## Response of the surface core-level shift on a model basal-plane Hf surface

**Question.** The basal-plane surface of Hf is modelled as that of a close-packed hexagonal crystal with $Z_b=12$ equivalent neighbours in the bulk and $Z_s=9$ in the top layer. The assumed parameters are a bulk d-band width $W=$ 7 eV and $N_d=$ 3 d electrons per atom. Predict how the surface core-level shift responds when one condition at a time is changed:

- **A:** $N_d$ becomes 2.
- **B:** $N_d$ becomes 7.
- **C:** the surface atom sits at a straight close-packed step edge, with $Z_s=7$.
- **D:** $W$ becomes 7.7 eV.

**Premises.** The d band is rectangular and holds 10 electrons per atom. Each atom keeps its bulk $N_d$, with $0<N_d<10$. Core levels move rigidly with the d-band centre, and final-state relaxation is the same at surface and in bulk. Binding energy is counted positive downward from the common Fermi level $E_F$, and shifts are surface minus bulk.

### Governing result

A rectangular band of width $w$ has second moment $w^2/12$ about its centre. With equal on-site energies within an atom's neighbourhood, tight binding gives this moment as $Z\beta^2$, where $\beta^2$ is the orbital-averaged squared coupling to one neighbour. For fixed $\beta$ the surface width is therefore $W_s=W\sqrt{Z_s/Z_b}$.

Filling the band from its bottom, $\varepsilon-w/2$, up to $E_F$ gives

$$N_d=\frac{10}{w}\left(E_F-\varepsilon+\frac w2\right),\qquad \varepsilon=E_F+\frac{w(5-N_d)}{10}.$$

Subtracting the bulk centre from the surface centre,

$$\Delta\varepsilon=W\left(1-\sqrt{\frac{Z_s}{Z_b}}\right)\frac{N_d-5}{10},\qquad \Delta E_B=-\Delta\varepsilon.$$

### Prediction by reasoning

Below half filling the band centre lies above $E_F$. If the surface band narrowed about an unmoved centre, its count would fall from 3 to 2.69 electrons. The band must move down to refill, so the reference surface has a positive $\Delta E_B$.

- **A:** The distance from half filling grows from 2 to 3 electrons. $\Delta E_B$ stays positive and grows by the factor 3/2.
- **B:** The filling is now 2 electrons above half. $\Delta E_B$ changes sign and keeps its magnitude.
- **C:** Fewer neighbours make the band narrower still, so it must move further down. $\Delta E_B$ increases.
- **D:** Both widths grow by the same factor. $\Delta E_B$ grows by that factor, 1.10.

### Calculation

For the reference surface,

$$\Delta E_B=-W\left(1-\sqrt{9/12}\right)\frac{3-5}{10},$$

which is 0.188 eV. The other rows replace one entry each.

| Case | $\Delta E_B$ (eV) | Change from reference (eV) |
|---|---|---|
| Reference | 0.188 | 0 |
| A | 0.281 | 0.094 |
| B | -0.188 | -0.375 |
| C | 0.331 | 0.143 |
| D | 0.206 | 0.019 |

**Answer.** Changes A, C and D make the positive surface core-level shift of the model larger, C by the most. Change B makes the shift negative, so that the surface core level lies at lower binding energy than the bulk level.

$N_d$ is varied in the plot of $\Delta E_B$, with $Z_b=12$ held fixed, for the reference surface ($Z_s=9$, $W=$ 7 eV), the step edge ($Z_s=7$, same $W$) and the wider band ($Z_s=9$, $W=$ 7.7 eV). All three lines fall through zero at half filling, $N_d=5$. Lower coordination or a larger bandwidth makes the line steeper, so either change enlarges the shift's magnitude on both sides of half filling without altering its sign.

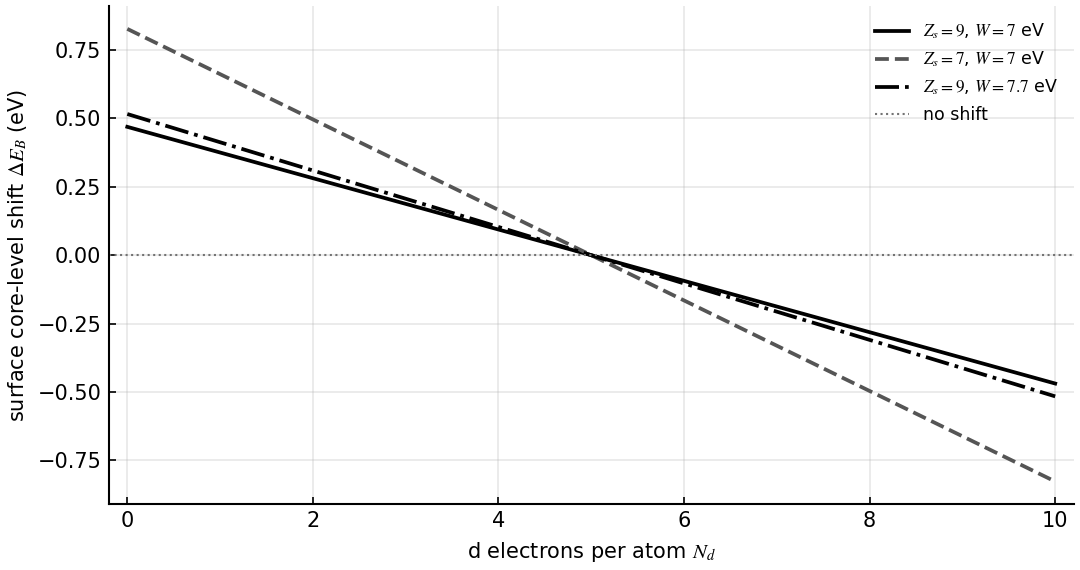

